# Temperature at which alloy disorder overtakes polar phonons in InGaAs

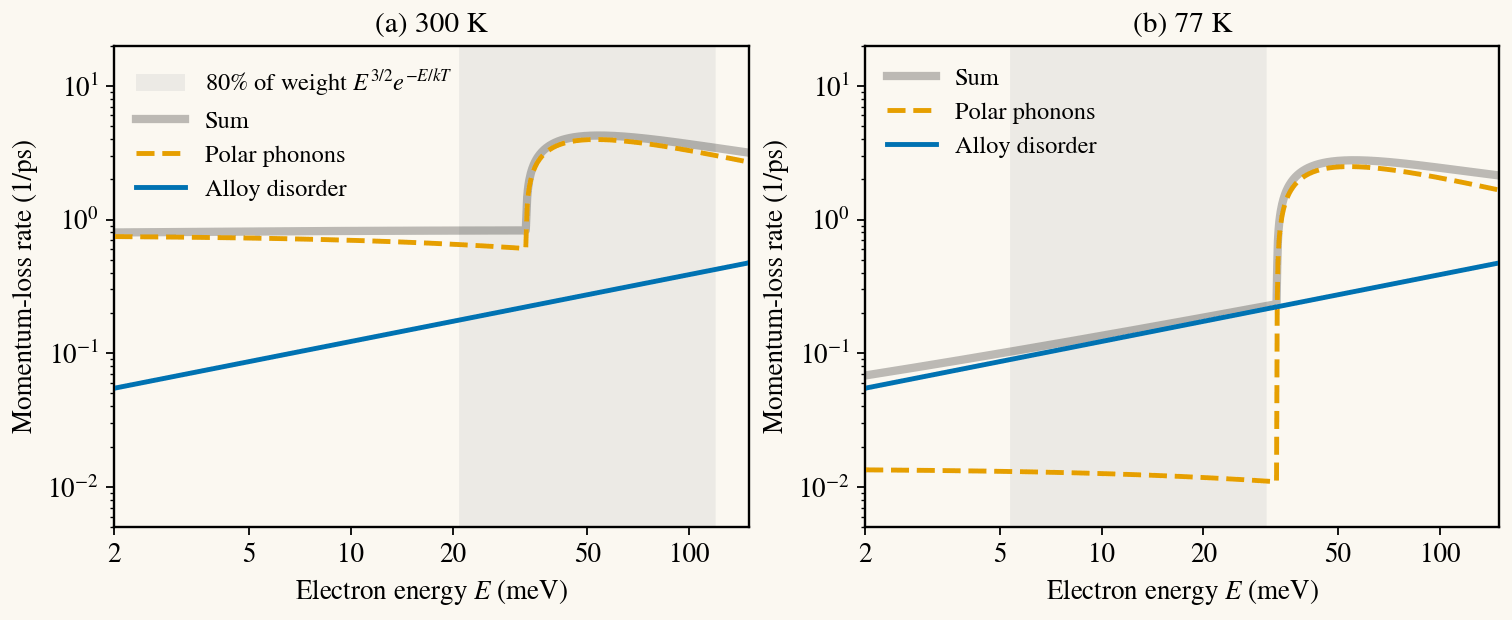

The curves are model rates at which conduction electrons in In$_{0.53}$Ga$_{0.47}$As lose momentum. Polar phonons have an energy of 33 meV. An electron below the jump in the dashed curve can only absorb one; above it, the electron can also emit. At what temperature do the two mechanisms balance for a 20 meV electron?

**Readings, panel (a), 20 meV**

- Polar phonons: $0.65\pm0.05$ per ps
- Alloy disorder: $0.17\pm0.01$ per ps

Disorder is frozen in, so its rate at fixed energy stays put on cooling. Absorption follows the phonon occupation $n=1/(e^{33\,\text{meV}/kT}-1)$, which is 0.387 at 300 K. Balance requires

$$n=0.387\times\frac{0.17}{0.65}=0.101,$$

$$T=\frac{33\ \text{meV}}{k\ln(1+1/0.101)}\approx160\ \text{K}.$$

The readings leave about 10% uncertainty in the ratio, but the logarithm shrinks this to **$\pm6$ K**.

The scaling can be checked in panel (b). At 77 K, $n=0.0070$, so the dashed curve at 20 meV should lie 55 times lower than in (a).

**Where each effect matters**

- *Below the jump:* phonons dominate at 300 K and are a small correction at 77 K. The balance point depends on energy: at 5 meV the same estimate gives about 120 K.
- *Above the jump:* cooling does not remove the phonon loss, because emission needs no phonons to be present beforehand. Compare the two mechanisms at 50 meV in (b).

The shaded band holds 80% of the weight with which scattering times enter the mobility. At 300 K phonons lead across the whole band, on both sides of the jump, so disorder only trims the mobility. At 77 K the band lies below the jump, where absorption has collapsed, so disorder can govern it.

The model matters more than the reading. The disorder rate grows as the square of an assumed 0.6 eV potential step between Ga and In cells; a step 10% larger would move the 160 K result up by about 12 K. Impurities and other phonons are left out, and a single momentum-loss rate is itself an approximation for polar phonons.